Dear colleague,

In the model set out below, the number of free electrons in a neutral, partly frozen-out volume of your lightly doped drain fluctuates with the variance

$$\sigma^2=\left(\frac1N+\frac1{N_p}+\frac1{N_0}\right)^{-1}. \tag{1}$$

Here $N$, $N_p$ and $N_0$ are the mean numbers (not densities) of free electrons, ionised donors and neutral donors, and (1) is the leading term for a large volume. Since $1/\sigma^2>1/N$, it lies below the Poisson value $N$. I derive it once by counting states and once by following emission and capture in time. I then evaluate it for a model drain and set out what each route assumes.

## The system

Take a uniform volume $V$ containing $D$ donors and $A$ acceptors, with $D>A$. Each acceptor carries one fixed negative charge, each donor is either neutral or singly ionised, and there are no holes. Neutrality leaves $M=D-A$ electrons to be shared between the donors and the conduction band.

If $n$ of these electrons are free at some instant, then $A+n$ donors are ionised and $M-n$ are neutral. The single integer $n$, with $0\le n\le M$, fixes all three populations, so all three have the same variance. I write $N$ for the value about which $n$ fluctuates, and

$$N_p=A+N,\qquad N_0=M-N,\qquad u=n-N.$$

By a large volume I mean the limit $V\to\infty$ at fixed densities and temperature, in which $N$, $N_p$ and $N_0$ grow in proportion to $V$. Both routes will show that $N$ is the mean of $n$ to leading order.

## First route: counting states

Let the volume be in equilibrium at temperature $T$, and measure energies from the conduction-band edge. A neutral donor holds its electron at energy $-E_d$ in any of $g$ states. The band is parabolic and nondegenerate, with the effective density of states

$$N_c=2\left(\frac{m_d k_BT}{2\pi\hbar^2}\right)^{3/2},$$

where the factor 2 counts spin and the mass $m_d$ includes the number of valleys.

The statistical weight of a given $n$ has three factors. The $n$ indistinguishable free electrons contribute $(N_cV)^n/n!$. The $M-n$ neutral donors can be chosen from the $D$ sites in $\binom{D}{M-n}$ ways. Each neutral donor contributes $g\,e^{E_d/k_BT}$. Dividing the product by the constant $(g\,e^{E_d/k_BT})^M$ leaves

$$w(n)=\frac{D!\,K^n}{n!\,(A+n)!\,(M-n)!},\qquad K=\frac{N_cV}{g}\,e^{-E_d/k_BT}. \tag{2}$$

The probability of $n$ is $w(n)/Z$, with $Z=\sum_n w(n)$. The pure number $K$ is proportional to $V$.

For a large volume, apply Stirling's formula $\ln x!\simeq x\ln x-x$ to the three factorials that contain $n$, and treat $n$ as continuous. The first derivative is

$$\frac{d\ln w}{dn}=\ln\frac{K\,(M-n)}{n\,(A+n)}.$$

It decreases monotonically from $+\infty$ to $-\infty$, so the weight has a single maximum. Placing $N$ there gives the law of mass action and its positive root:

$$\frac{N N_p}{N_0}=K,\qquad N=\frac{2KM}{A+K+\sqrt{(A+K)^2+4KM}}. \tag{3}$$

The second derivative at the maximum is

$$\left.\frac{d^2\ln w}{dn^2}\right|_{N}=-\left(\frac1N+\frac1{N_p}+\frac1{N_0}\right).$$

This curvature is of order $1/V$, so the peak has a width of order $V^{1/2}$. The $k$-th derivative is of order $V^{1-k}$, and across the peak the $k$-th Taylor term is therefore of order $V^{1-k/2}$, which vanishes in the limit for $k\ge3$. The terms $\tfrac12\ln(2\pi x)$ omitted from Stirling's formula have slopes of order $1/V$ and change by an amount of order $V^{-1/2}$ across the peak. What survives is

$$w(n)\propto\exp\left[-\frac{u^2}{2}\left(\frac1N+\frac1{N_p}+\frac1{N_0}\right)\right].$$

This is a Gaussian with mean $N$ and the variance (1). Each of the three reciprocals comes from one factorial in (2).

### The Poisson bound at any size

The inequality between variance and mean follows from (2) without the large-volume limit. Comparing $Z$ term by term with the series of the generalised Laguerre polynomial gives

$$Z=\sum_{n=0}^{M}\binom{M+A}{M-n}\frac{K^n}{n!}=L_M^{(A)}(-K).$$

For $A>-1$ this polynomial has $M$ simple positive zeros $z_j$, so $Z$ is a constant times $\prod_j(K+z_j)$. Because $w(n)$ depends on $K$ through $K^n$, applying $K\,d/dK$ to $\ln Z$ once gives the mean, and applying it twice gives the variance. With $p_j=K/(K+z_j)$,

$$\langle n\rangle=\sum_{j=1}^{M}p_j,\qquad \operatorname{var}(n)=\sum_{j=1}^{M}p_j(1-p_j)=\langle n\rangle-\sum_{j=1}^{M}p_j^2. \tag{4}$$

Every $p_j$ is positive. For the weights (2) with $K>0$ and $M\ge1$, the variance is thus strictly smaller than the mean, however few electrons are free.

## Second route: emission and capture in time

Now set aside the partition function and the temperature. Let each neutral donor emit its electron with probability $\gamma$ per unit time. Let each pair of a free electron and an ionised donor recombine with probability $\rho=c/V$ per unit time, where $c$ is the capture coefficient. The total rates of generation and recombination are

$$G(n)=\gamma\,(M-n),\qquad R(n)=\rho\,n\,(A+n).$$

If these rates depend on the present value of $n$ and not on its past, the probability $P_n$ obeys the master equation

$$\frac{dP_n}{dt}=G(n-1)P_{n-1}+R(n+1)P_{n+1}-\left[G(n)+R(n)\right]P_n, \tag{5}$$

with $P_n=0$ outside $0\le n\le M$. On this route I define $N$ as the point where the two rates balance:

$$G_0\equiv\gamma N_0=\rho N N_p. \tag{6}$$

An emission changes $u$ by $+1$ and $u^2$ by $2u+1$. A capture changes $u$ by $-1$ and $u^2$ by $-2u+1$. Weighting each change by its rate and averaging over $P_n$ gives

$$\frac{d\langle u\rangle}{dt}=\langle G-R\rangle,\qquad \frac{d\langle u^2\rangle}{dt}=2\langle u\,(G-R)\rangle+\langle G+R\rangle.$$

The rates are the polynomials $G=\gamma(N_0-u)$ and $R=\rho(N+u)(N_p+u)$. With (6), their difference and sum are

$$G-R=-\frac u\tau-\rho u^2,\qquad G+R=2G_0+\left[\rho(N+N_p)-\gamma\right]u+\rho u^2,$$

where

$$\frac1\tau=\gamma+\rho\,(N+N_p). \tag{7}$$

The two moment equations become

$$\frac{d\langle u\rangle}{dt}=-\frac{\langle u\rangle}{\tau}-\rho\langle u^2\rangle,$$

$$\frac{d\langle u^2\rangle}{dt}=2G_0-\frac{2\langle u^2\rangle}{\tau}+\left[\rho(N+N_p)-\gamma\right]\langle u\rangle+\rho\langle u^2\rangle-2\rho\langle u^3\rangle.$$

To close them, expand in the size of the system, taking $u$ to be of order $V^{1/2}$. The quantities $\gamma$ and $\tau$ are independent of $V$, while $G_0\propto V$ and $\rho\propto1/V$. In the second equation the first two terms on the right are of order $V$, and the others are at most of order $V^{1/2}$. The stationary state therefore has, to leading order,

$$\langle u^2\rangle=G_0\tau,$$

which is proportional to $V$, as the expansion requires. The first equation then gives $\langle u\rangle=-\rho\tau\langle u^2\rangle$, which stays finite as $V$ grows. Hence $N$ is the mean to leading order, and $\langle u\rangle^2$ drops out of the variance, leaving $\sigma^2=G_0\tau$.

Finally, divide (7) by $G_0$, using the first form of (6) for the emission term and the second form for the capture term:

$$\frac1{\sigma^2}=\frac{\gamma}{\gamma N_0}+\frac{\rho\,(N+N_p)}{\rho N N_p}=\frac1{N_0}+\frac1{N_p}+\frac1N.$$

This is (1) again. Each term is now a restoring effect: an extra free electron means one donor fewer to emit, one more empty donor to capture, and one more electron to be captured.

This route also gives the spectrum. To leading order a deviation $u$ decays on average as $e^{-t/\tau}$, so the stationary autocorrelation is $\sigma^2e^{-|t|/\tau}$. By the Wiener–Khinchin theorem, the one-sided spectral density of $n$ at frequency $f$ is

$$S(f)=4\int_0^\infty\sigma^2e^{-t/\tau}\cos(2\pi ft)\,dt=\frac{4\sigma^2\tau}{1+(2\pi f\tau)^2}.$$

Its integral over positive $f$ is $\sigma^2$. If you measure a signal proportional to $n$, the area under its spectrum divided by the square of its mean is $\sigma^2/N^2$.

## A model drain at 30 K

The ratio of the variance to the Poisson value is

$$\frac{\sigma^2}{N}=\frac{1}{1+N/N_p+N/N_0}.$$

Without acceptors $N_p=N$, and the ratio is $(1-y)/(2-y)$, where $y=N/D$ is the ionised fraction. It tends to 1/2 in deep freeze-out and to zero at full ionisation. With acceptors, once $N\ll A$ and $N\ll N_0$, it tends to 1.

For the drain I take a model semiconductor with these assumed parameters: a volume of 10⁻¹² cm³, a donor density of 10¹⁷ cm⁻³, $E_d$ = 40 meV, $g$ = 2, $m_d$ equal to 1.1 free-electron masses, and $c$ = 10⁻⁷ cm³/s. The assumed acceptor densities are zero, 10¹⁴, 10¹⁵ and 10¹⁶ cm⁻³. All the results belong to the model.

At 30 K these values give $N_c$ = 9.16 × 10¹⁷ cm⁻³ and $K$ = 0.0873. The table takes $N$ from (3), and it takes $\tau$ from (7) with $\gamma=\rho K$, the choice that makes (6) coincide with (3). The column headed "summed" is the variance obtained by summing the weights (2) numerically, without Stirling's formula.

| Acceptor density (cm⁻³) | $N$ | $N_p$ | $\sigma^2$ from (1) | Summed | $\sigma^2/N$ | $\tau$ (ns) |
|---|---|---|---|---|---|---|
| 0 | 93.4 | 93.4 | 46.67 | 46.67 | 0.4998 | 53.5 |
| 10¹⁴ | 55.9 | 156 | 41.13 | 41.09 | 0.7358 | 47.2 |
| 10¹⁵ | 8.57 | 1010 | 8.494 | 8.486 | 0.9915 | 9.83 |
| 10¹⁶ | 0.785 | 1.00 × 10⁴ | 0.7854 | 0.7853 | 0.9999 | 1.00 |

Equation (1) and the sum agree to better than one per cent in every row, including the last, where $N$ is below one. Compensation carries the ratio $\sigma^2/N$ from about 1/2 to nearly 1. The largest value of $N/(N_cV)$ in the table is 1.0 × 10⁻⁴, so the model meets the premise of a nondegenerate band.

The figure compares the large-volume variance (1) with the Poisson value $N$ as the temperature varies, for the four acceptor densities of the table and with the other parameters held fixed; the vertical line marks 30 K. At the cold end the ratio $\sigma^2/N$ is 1/2 without acceptors and close to 1 with them, and the more acceptors there are, the higher the temperature up to which it stays near 1. On further warming all four curves fall towards zero, as the donors approach full ionisation and the term $1/N_0$ comes to dominate (1).

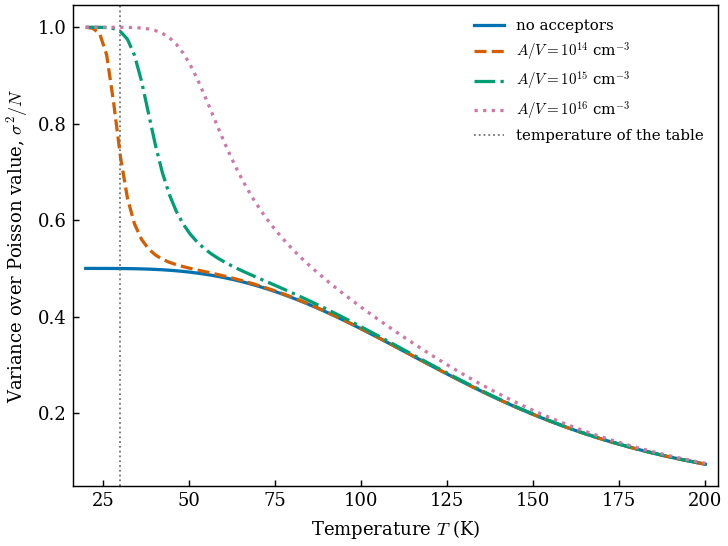

## What each route assumes

**The counting route** assumes thermal equilibrium of band and donors at one temperature. It assumes $N\ll N_cV$, which is the condition for the factor $(N_cV)^n/n!$. It also assumes identical, independent donors, whose binding energy does not depend on the occupation of other donors or on $n$; this gives the binomial factor and a constant $K$. It needs no rates. Any mechanism of exchange between donors and band that maintains this equilibrium therefore gives the same variance, and the route supplies no time scale.

**The kinetic route** assumes that electrons are emitted and captured one at a time, without memory. It assumes a well-mixed volume, in which every free electron has the same chance of meeting every ionised donor. It takes $\gamma$ and $c$ to be the same for all donors and independent of $n$, which excludes impact ionisation and Auger capture, whose rates carry a further factor of $n$. It needs no temperature, so (1) holds in a driven steady state as well, provided the rates keep this form.

The two sets of premises meet in the stationary solution of (5). No probability flows through the ends of the range of $n$, so in the stationary state none flows between neighbouring values, and $G(n)P_n=R(n+1)P_{n+1}$. Thus

$$\frac{P_{n+1}}{P_n}=\frac{\gamma}{\rho}\,\frac{M-n}{(n+1)(A+n+1)}.$$

This equals $w(n+1)/w(n)$ from (2) with $K$ replaced by $\gamma/\rho$. Thermal equilibrium therefore requires $\gamma=\rho K$, and the bound (4) extends to any positive ratio $\gamma/\rho$.

**Both routes** assume a uniform volume, fixed acceptor charge, two charge states per donor and no holes, and both take the large-volume limit to reach (1). Both also assume neutrality at every instant. For the equilibrium variance of $n$, this premise can be replaced by a condition on the capacitance $C$ between the volume and a reservoir of electrons.

Let the reservoir be in equilibrium with the volume and keep it neutral on average. Without a charging energy, the free and bound electrons would fluctuate independently. The free number would be Poisson distributed with variance $N$. The bound number would be binomial, with a deviation $v$ of variance $b=N_pN_0/D$, so that $1/b=1/N_p+1/N_0$. Adding the charging energy $q^2(u+v)^2/2C$, with $q$ the elementary charge, gives the large-volume weight

$$\exp\left[-\frac{u^2}{2N}-\frac{v^2}{2b}-\frac{(u+v)^2}{2s}\right],\qquad s=\frac{Ck_BT}{q^2}.$$

The integral over $v$ is a convolution of two Gaussians, whose variances add, so

$$\frac1{\operatorname{var}(n)}=\frac1N+\frac1{b+s}.$$

For $s\to\infty$ this returns the Poisson value, and for $s\ll b$ it returns (1). You may therefore use (1) for the equilibrium variance of $n$ when $C\ll q^2b/k_BT$. In the model drain this scale is 5.78 fF for the first row of the table and 558 fF for the last.